Appendix: Mobility and puddle density of neutral graphene from its magnetoresistance

Data

Three sheet resistivities, made up for this exercise, represent neutral graphene on SiO₂ in a perpendicular field B:

ρ₀ = 3900 Ω at B = 0,
ρ₁ = 16300 Ω at B₁ = 9 T,
ρ₂ = 6700 Ω at B₂ = 3 T.

Each has an independent relative standard error ε = 2%, rounding included; the fields are taken as error-free. We seek the mobility μ and the carrier density n inside the puddles of the following model.

Model

An infinite sheet consists of electron and hole puddles of equal total area, with the same field-independent n and μ and no interface resistance. The pattern is statistically isotropic and statistically unchanged when electrons and holes are interchanged. Transport is classical and local. With B along z, the Drude law reads

E = ρ±J, ρ± = ρ₀(I ± βR),

where the upper sign denotes holes, β = μB, ρ₀ = 1/(neμ), e is the elementary charge, I the unit matrix and R the counterclockwise rotation by a right angle. By isotropy, the effective tensor defined by ⟨E⟩ = P⟨J⟩ has the form P = aI + hR, with longitudinal part a and Hall part h.

Duality

The steady fields obey div J = 0 and curl E = 0. Rotation by R interchanges these conditions, so E′ = cRJ and J′ = RE/c obey them too, for any constant c. Since R commutes with ρ±, the new fields have the local resistivity c²(ρ±)⁻¹ and the effective resistivity c²P⁻¹.

Choose c² = ρ₀²(1 + β²). Then ρ₊ρ₋ = c²I, so the transformation interchanges electrons and holes. By the statistical symmetry P is unchanged, and P² = c²I, that is,

a² − h² = c², 2ah = 0.

The first equation excludes a = 0, so the mean Hall response h vanishes. Positive dissipation selects a = c:

ρxx(B) = ρ₀√(1 + μ²B²).

For μB ≫ 1 this grows linearly, with slope ρ₀μ = 1/(ne).

Inversion

With r = ρ₁/ρ₀,

μ = √(r² − 1)/B₁ = 0.451 m²/(V s),
n = 1/(eμρ₀) = 3.55 × 10¹¹ cm⁻².

In the model, μB₁ = 4.06, and the slope at B₁ has reached the fraction μB₁/r = 0.97 of its limit, 1760 Ω/T.

Propagation of errors

To first order, with K = r²/(r² − 1) = 1.06,

δln μ = K(δln ρ₁ − δln ρ₀),
δln n = (K − 1)δln ρ₀ − Kδln ρ₁.

Adding independent contributions in quadrature gives the relative standard errors

s(μ) = Kε√2 = 3.0%,
s(n) = ε√(K² + (K − 1)²) = 2.1%.

The covariance of ln μ and ln n is −[K² + K(K − 1)]ε², so their correlation coefficient is −0.75. Because K = 1 + 1/(μB₁)², both errors diverge as B₁ → 0 and tend to ε√2 and ε at high field. An additional calibration error common to all readings cancels in μ and enters ln n with the factor −1.

Consistency check

The unused reading tests the field dependence. With w = (B₂/B₁)², the model predicts

ρₚ = √((1 − w)ρ₀² + wρ₁²) = 6560 Ω.

With f = wρ₁²/ρₚ², its error is δln ρₚ = (1 − f)δln ρ₀ + fδln ρ₁. The residual ln(ρ₂/ρₚ) = 2.1% therefore has the standard error ε√(1 + (1 − f)² + f²) = 2.5%. Reading and prediction agree within one standard error.

The sheet resistivity ρxx of the model is plotted against B for ρ₀ = 3900 Ω and μ = 0.451 m²/(V s); it starts flat and approaches the line B/(ne) from above. The curve passes through ρ₀ and ρ₁ by construction, so only the reading at B₂ = 3 T, in the bend between the two regimes, tests its shape.

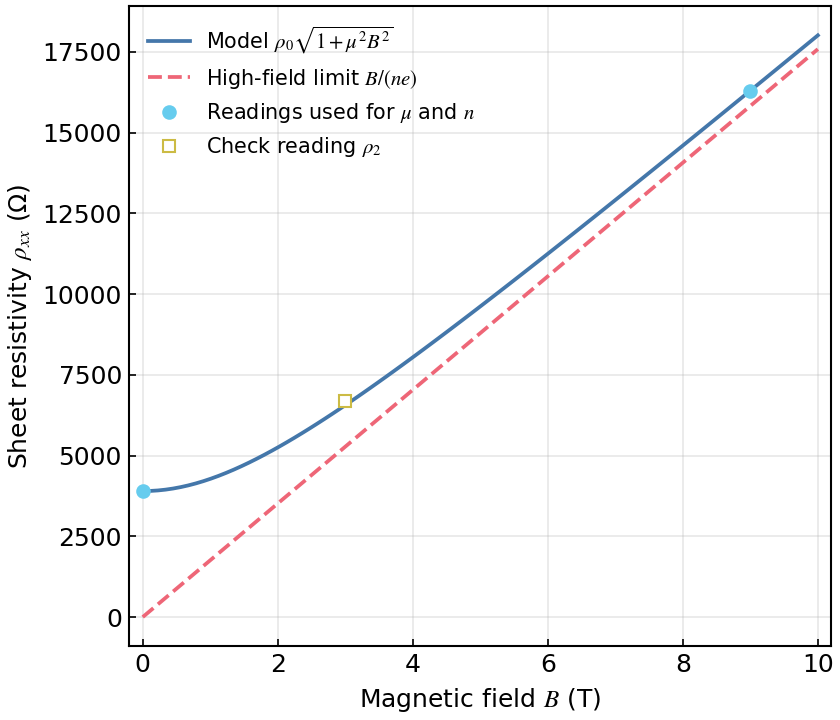

